# The Krivoglaz–Wilkens Fourier coefficient for dislocations

## 1. Premises

A crystal with displacement field $\mathbf u(\mathbf r)$ scatters at $\mathbf g+\mathbf q$, near the reciprocal-lattice vector $\mathbf g$. The convention is $g=1/d$, with $d$ the plane spacing and no factor $2\pi$. There are four premises.

1. Scattering is kinematical, the crystal is a continuum, and $\mathbf q\cdot\mathbf u$ is dropped from the phase. The amplitude is then proportional to $\int e^{2\pi i(\mathbf g\cdot\mathbf u+\mathbf q\cdot\mathbf r)}\,d^3r$.
2. The dislocations are straight, parallel lines of zero core radius, with Burgers vectors $\pm\mathbf b$ such that $\mathbf g\cdot\mathbf b$ is an integer. Their elastic distortions add linearly.
3. The lines cross the plane normal to them at Poisson-distributed points of density $\rho$. Their signs are independent and equally probable.
4. Each line has the distortion of an isolated dislocation out to the screening radius $R_e$, and none beyond. This models an opposite Burgers vector spread over a cylinder of that radius. The crystal is large compared with $R_e$, and its surface layer is disregarded.

The squared amplitude is a double integral over pairs of points. Integrating it over the two components of $\mathbf q$ normal to $\mathbf g$ gives a delta function, which puts the two points on a segment parallel to $\mathbf g$. With $L$ their separation and $s$ the remaining component of $\mathbf q$, the line profile is

$$I(s)\propto\int_{-\infty}^{\infty}A_S(L)\,A_D(L)\,e^{2\pi isL}\,dL .$$

The size coefficient $A_S$ is the fraction of the crystal that overlaps its copy shifted by $L$. The distortion coefficient is

$$A_D(L)=\langle e^{i\Phi}\rangle,\qquad \Phi=2\pi gL\,\varepsilon_L , \tag{1}$$

where $\varepsilon_L$ is the elastic normal strain along $\mathbf g$, averaged over the segment. For unscreened lines, $\Phi$ equals $2\pi\mathbf g\cdot\Delta\mathbf u$ up to multiples of $2\pi$, because a jump of $\mathbf u$ by $\mathbf b$ changes $\mathbf g\cdot\mathbf u$ by an integer. For screened lines, (1) defines the phase. We take $L>0$, since $A_D(-L)=A_D(L)^*$.

## 2. Averaging over the dislocations

Let $\chi(\mathbf r)$ be the phase contributed by one positive line at the two-dimensional position $\mathbf r$ relative to the midpoint of the segment. By premise 2, $\Phi$ is a sum of terms $\pm\chi(\mathbf r_j)$.

> **Predict.** The phase is a sum of independent terms. What form does $\langle e^{i\Phi}\rangle$ take?

It is a product with one factor per line. Averaging over the sign turns $e^{\pm i\chi}$ into $\cos\chi$. Averaging over position in an area $\Sigma$ that contains every contributing line gives $1-T/\Sigma$, where

$$T=\int(1-\cos\chi)\,d^2r .$$

The number $N$ of lines in $\Sigma$ has a Poisson distribution of mean $\rho\Sigma$, so

$$A_D=\sum_{N=0}^{\infty}e^{-\rho\Sigma}\frac{(\rho\Sigma)^N}{N!}\left(1-\frac T\Sigma\right)^N=e^{-\rho T}. \tag{2}$$

No expansion in $\rho$ was needed. In $\langle\Phi^2\rangle$ the cross terms vanish, because the signs are independent and have zero mean. Hence

$$(2\pi gL)^2\langle\varepsilon_L^2\rangle=\rho\int\chi^2\,d^2r . \tag{3}$$

## 3. The origin of the logarithm

In linear elasticity the strain of a straight dislocation falls as $1/r$. Write its component along $\mathbf g$ as $bF(\varphi)/2\pi r$, which defines the angular function $F$. For $L\ll r<R_e$ the strain is uniform over the segment to leading order in $L/r$, and (1) gives $\chi\simeq gbLF/r$.

> **Predict.** Insert this phase into $T$. Which distances dominate?

Every factor of two in distance contributes equally, since $1-\cos\chi\simeq\chi^2/2$ falls as $r^{-2}$ while the area element is $r\,dr\,d\varphi$. Lines within a fixed multiple of $L$ contribute $O(L^2)$, because $1-\cos\chi\le2$. Higher powers of $L/r$ also integrate to $O(L^2)$. At fixed $gb$, therefore,

$$T=\frac\pi2\,g^2b^2CL^2\ln\frac{R_e}{L}+O(L^2),\qquad C=\frac1\pi\int_0^{2\pi}F^2\,d\varphi . \tag{4}$$

This defines the contrast factor $C$.

To find the $O(L^2)$ term, we now specialise to screw dislocations along $z$ in an isotropic medium, for which $u_z=b\varphi/2\pi$. Let $\psi$ be the angle between $\mathbf g$ and the line. Measure $\varphi$ from the projection of $\mathbf g$ on the normal plane, taken as the $x$ axis. The strain along $\mathbf g$ is $\sin\psi\cos\psi\,\partial u_z/\partial x$, so

$$F=-\sin\psi\cos\psi\sin\varphi,\qquad C=\sin^2\psi\cos^2\psi .$$

Define

$$n=\mathbf g\cdot\mathbf b=gb\cos\psi,\qquad \ell=L\sin\psi,\qquad n^2\ell^2=g^2b^2CL^2 ,$$

where $\ell$ is the projected length of the segment. If $n$ or $\ell$ vanishes, so does the phase, and $A_D=1$. We take $n\ge1$ and $\ell>0$.

## 4. The phase as an angle

> **Predict.** For a screw dislocation, $2\pi\mathbf g\cdot\mathbf u=n\varphi$. What geometrical quantity is $\chi$?

It is $\pm n\theta$, where $\theta$, between $0$ and $\pi$, is the angle subtended at the dislocation by the part of the projected segment lying within $R_e$ of it.

Take $\ell\ll R_e$ and put $h=\ell/2$. Lines with $r<R_e-h$ see the whole segment, and lines with $r>R_e+h$ see none of it. The ring between has area $2\pi R_e\ell$ and angles of order $\ell/R_e$, so it contributes $O(\ell^3/R_e)$ to the integrals in (2) and (3). To that accuracy we may use the whole segment and integrate over the disc $r<R_e$.

Both $\theta^2$ and $1-\cos n\theta$ are proportional to $\sin^2\theta$ at small $\theta$, so we integrate $\sin^2\theta$ first. The cross product of the vectors from the dislocation to the ends $(\pm h,0)$ gives

$$\sin^2\theta=\frac{4h^2r^2\sin^2\varphi}{(r^2+h^2)^2-4h^2r^2\cos^2\varphi}.$$

Apply the standard integral, valid for $P>Q>0$,

$$\int_0^{2\pi}\frac{Q^2\sin^2\varphi\,d\varphi}{P^2-Q^2\cos^2\varphi}=2\pi\left(1-\frac{\sqrt{P^2-Q^2}}{P}\right),$$

with $P=r^2+h^2$ and $Q=2hr$. The square root is $|r^2-h^2|$, so the angular integral equals $4\pi\min(r^2,h^2)/(r^2+h^2)$. Splitting the radial integral at $r=h$ gives

$$\int\sin^2\theta\,d^2r=2\pi h^2\left[1-\ln2+\ln\frac{R_e^2+h^2}{2h^2}\right]\simeq\pi\ell^2\left[\ln\frac{R_e}{\ell}+\frac12\right]. \tag{5}$$

Here and in Sections 5 and 6, $\simeq$ means that terms of order $\ell/R_e$ or smaller are dropped inside the bracket.

What remains after subtracting the appropriate multiple of $\sin^2\theta$ is a function $w(\theta)=O(\theta^4)$. It falls as $r^{-4}$, so extending its integral to the whole plane adds a term $O(\ell^4/R_e^2)$, which is dropped too.

> **Predict.** On which curves is $\theta$ constant, and what area do they enclose?

By the inscribed-angle theorem they are circular arcs through the ends of the segment. The region where the angle exceeds $\theta$ consists of two circular segments, each of radius $h/\sin\theta$ and central angle $2(\pi-\theta)$. Its area is

$$S(\theta)=\frac{\ell^2}{2}\,\frac{\pi-\theta+\sin\theta\cos\theta}{\sin^2\theta}=-\frac{\ell^2}{2}\frac{d}{d\theta}\big[(\pi-\theta)\cot\theta\big].$$

Writing $w$ as the integral of $w'$ and exchanging the order of integration gives $\int w\,d^2r=\int_0^\pi w'S\,d\theta$. Now integrate by parts. The factor $(\pi-\theta)\cot\theta$ tends to $-1$ at $\theta=\pi$, and the boundary term at zero vanishes because $w'=O(\theta^3)$:

$$\int w\,d^2r=\frac{\ell^2}{2}\left[w'(\pi)+\int_0^\pi w''(\theta)\,(\pi-\theta)\cot\theta\,d\theta\right]. \tag{6}$$

To evaluate this we use $\int_0^\pi(\pi-\theta)\sin m\theta\,d\theta=\pi/m$ for positive integers $m$, which follows from one integration by parts.

## 5. The mean-square strain

Choose $w=\theta^2-\sin^2\theta$. Then $w'(\pi)=2\pi$ and $w''\cot\theta=2\sin2\theta$, so (6) gives $3\pi\ell^2/2$. Adding (5),

$$\int\theta^2\,d^2r\simeq\pi\ell^2\left[\ln\frac{R_e}{\ell}+2\right].$$

Insert this in (3), with $\chi^2=n^2\theta^2$ and $n^2\ell^2=g^2b^2CL^2$:

$$\langle\varepsilon_L^2\rangle=\frac{\rho Cb^2}{4\pi}\,f,\qquad f\simeq\ln\frac{R_e}{L\sin\psi}+2 . \tag{7}$$

The function $f$ thus behaves as $\ln(R_e/L)$ at small $L$.

> **Predict.** A Gaussian strain distribution would give $\ln A_D=-2\pi^2g^2L^2\langle\varepsilon_L^2\rangle$. Does this agree with (2)?

Since $2\pi^2/4\pi=\pi/2$, it reproduces the logarithmic term of (4). However, it amounts to replacing $1-\cos\chi$ by the larger quantity $\chi^2/2$. Lines within a distance of order $\ell$ produce phases of order one and occupy an area of order $\ell^2$. The Gaussian form therefore overestimates the constant that accompanies the logarithm.

## 6. The Fourier coefficient

Choose $w=1-\cos n\theta-\tfrac12n^2\sin^2\theta$. For integer $n$ we have $w'(\pi)=0$, and $w''=n^2(\cos n\theta-\cos2\theta)$. Equations (5) and (6) give

$$T\simeq\frac\pi2n^2\ell^2\left[\ln\frac{R_e}{\ell}+c_n\right],$$

$$c_n=\frac12+\frac1\pi\int_0^\pi(\cos n\theta-\cos2\theta)(\pi-\theta)\cot\theta\,d\theta .$$

For $n=2$ the integrand vanishes. For $n=1$, use

$$(\cos\theta-\cos2\theta)\cot\theta=\sin2\theta-\sin\theta+\tan\frac\theta2$$

and the standard integral $\int_0^\pi(\pi-\theta)\tan(\theta/2)\,d\theta=2\pi\ln2$. Higher orders follow from

$$[\cos(n+2)\theta-\cos n\theta]\cot\theta=-\sin n\theta-\sin(n+2)\theta .$$

The results are

$$c_1=2\ln2,\qquad c_2=\frac12,\qquad c_{n+2}=c_n-\frac1n-\frac1{n+2}.$$

Substituting $T$ in (2) gives the Krivoglaz–Wilkens coefficient:

$$\boxed{\;\ln A_D(L)\simeq-\frac\pi2\,\rho b^2Cg^2L^2\ln\frac{R_*}{L},\qquad R_*=\frac{e^{c_n}R_e}{\sin\psi}\;} \tag{8}$$

It holds under premises 1–4 for screw dislocations in an isotropic medium, as $L/R_e\to0$ at fixed $n$. By (4), the leading term, with $\ln(R_e/L)$, holds for straight dislocations of any character. For several independent families of lines the averages in (2) multiply, so their values of $\ln A_D$ add.

## 7. Fully random dislocations

> **Predict.** Remove the screening. What now cuts off the logarithm?

The boundary of the crystal does. Replace premise 4 by a cylindrical crystal of radius $R_c$, filled with screw dislocations parallel to its axis, each keeping its infinite-medium field. Put the segment at distance $p$ from the axis, with $R_c-p\gg\ell$.

The radial integral now ends at the distance $R(\varphi)$ to the surface, and the logarithm carries the angular weight $\sin^2\varphi/\pi$. This weight is the same for opposite directions, and the intersecting-chords theorem gives $R(\varphi)R(\varphi+\pi)=R_c^2-p^2$. Hence $\ln R_e$ is replaced by

$$\frac1\pi\int_0^{2\pi}\sin^2\varphi\,\ln R(\varphi)\,d\varphi=\ln\sqrt{R_c^2-p^2}.$$

At fixed $p/R_c$ the cutoff is proportional to the crystal size. At fixed $\rho$, $L$ and $p/R_c$, the coefficient tends to zero as $R_c\to\infty$, so without screening the broadening has no limit independent of size.

## 8. The line shape

> **Predict.** The screened model contains two lengths, $R_e$ and $\rho^{-1/2}$. Which combination controls the shape of the line?

Their ratio does, the Wilkens parameter $M=R_e\sqrt\rho$. Angles are unchanged by a change of scale, so at every $L$ we have $T=R_e^2\,t_n(\ell/R_e)$, with $t_n$ dimensionless. Then

$$\ln A_D=-M^2\,t_n\!\left(\frac{L\sqrt\rho\,\sin\psi}{M}\right).$$

For given $n$ and $\psi$, the transform of $A_D$ is a function of $s/\sqrt\rho$ whose shape is fixed by $M$.

**Large $M$.** Hold $X=\ell\sqrt{\rho\ln M}$ fixed. Then $\ell/R_e\to0$, and (8) becomes

$$\ln A_D\simeq-\frac\pi2n^2X^2\,\frac{\ln M+\tfrac12\ln\ln M-\ln X+c_n}{\ln M}\;\longrightarrow\;-\frac\pi2n^2X^2 .$$

This limit is the transform of a Gaussian line.

**Small $M$.** For $\ell$ of order $R_e$, $\ln A_D$ is $O(M^2)$, so the decay takes place at $\ell\gg R_e$. Apart from end regions of area $O(R_e^2)$, a line at distance $|y|<R_e$ from the segment sees a full chord of its screening disc, with $\theta=2\arccos(|y|/R_e)$. Substituting $y=R_e\cos\beta$,

$$T=\ell R_e\int_0^\pi(1-\cos2n\beta)\sin\beta\,d\beta+O(R_e^2)=\frac{8n^2}{4n^2-1}\,\ell R_e+O(R_e^2).$$

As $M\to0$, therefore, $A_D\to e^{-\kappa|L|}$ with $\kappa=8n^2\rho R_e\sin\psi/(4n^2-1)$. Its transform is the Lorentzian $2\kappa/(\kappa^2+4\pi^2s^2)$.

## 9. Numerical illustration: a model of ball-milled tungsten

Represent a grain of the milled powder by an elastically isotropic, body-centred cubic crystal that obeys premises 1–4 for each family of lines. The structure and all parameters are assumed, so the results belong to this model:

- lattice parameter $a$ = 0.32 nm;
- total density $\rho$ = 1.0 × 10¹⁶ m⁻², shared among four independent families of screw dislocations with $\mathbf b=\tfrac a2\langle111\rangle$;
- screening radius $R_e$ = 30 nm.

These give $b=\sqrt3\,a/2$ = 0.277 nm and $M$ = 3.0.

> **Predict.** For the 200 reflection, do the four families contribute differently?

They contribute equally to $\ln A_D$ per unit density. Each has $n=1$ and $\cos^2\psi=1/3$, so $C=2/9$, and (7) and (8) apply with the total density. With $g=2/a$ = 6.25 nm⁻¹, the prefactor $K=\tfrac\pi2\rho b^2Cg^2$ is 0.0105 nm⁻², and $R_*=4R_e/\sin\psi$ is 147 nm.

| $L$ (nm) | $\langle\varepsilon_L^2\rangle^{1/2}$ from (7), in % | $A_D$ from (8) | Gaussian form $e^{-KL^2f}$ | Leading term $e^{-KL^2\ln(R_e/L)}$ |
|---|---|---|---|---|
| 2 | 0.817 | 0.835 | 0.814 | 0.893 |
| 4 | 0.757 | 0.547 | 0.493 | 0.713 |
| 8 | 0.692 | 0.142 | 0.0942 | 0.412 |

In each row the Gaussian form lies below (8), because $c_1<2$. The leading term alone lies above it, because $R_*>R_e$.

For all three forms, $\ln A_D/L^2$ is linear in $\ln L$ with the same slope $K$, so they yield the same density when $C$ is known. They differ in the length at which this straight line extrapolates to zero, which for (8) is $R_*$. Reading that length as the screening radius would give $M$ = 14.7 in place of 3.0.

With $L$ on a logarithmic axis, the three forms of $-\ln A_D/L^2$ for the 200 reflection appear as parallel straight lines, drawn for $\rho$ = 1.0 × 10¹⁶ m⁻² and $R_e$ = 30 nm. The leading term reaches zero at $R_e$, equation (8) at $R_*$ = 147 nm, and the Gaussian form at $e^2R_e/\sin\psi$ = 271 nm. All three were derived for $L\ll R_e$, so the parts near and beyond these zeros are extrapolations.

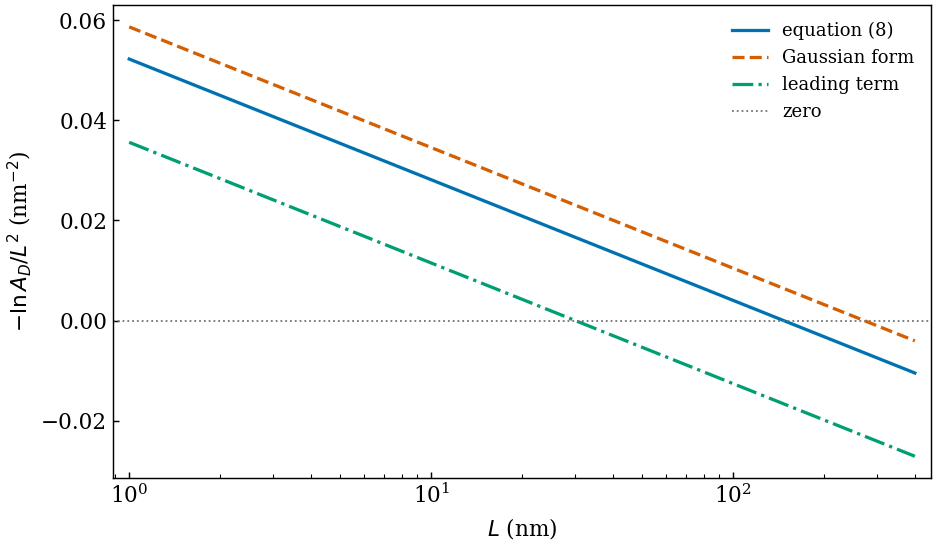

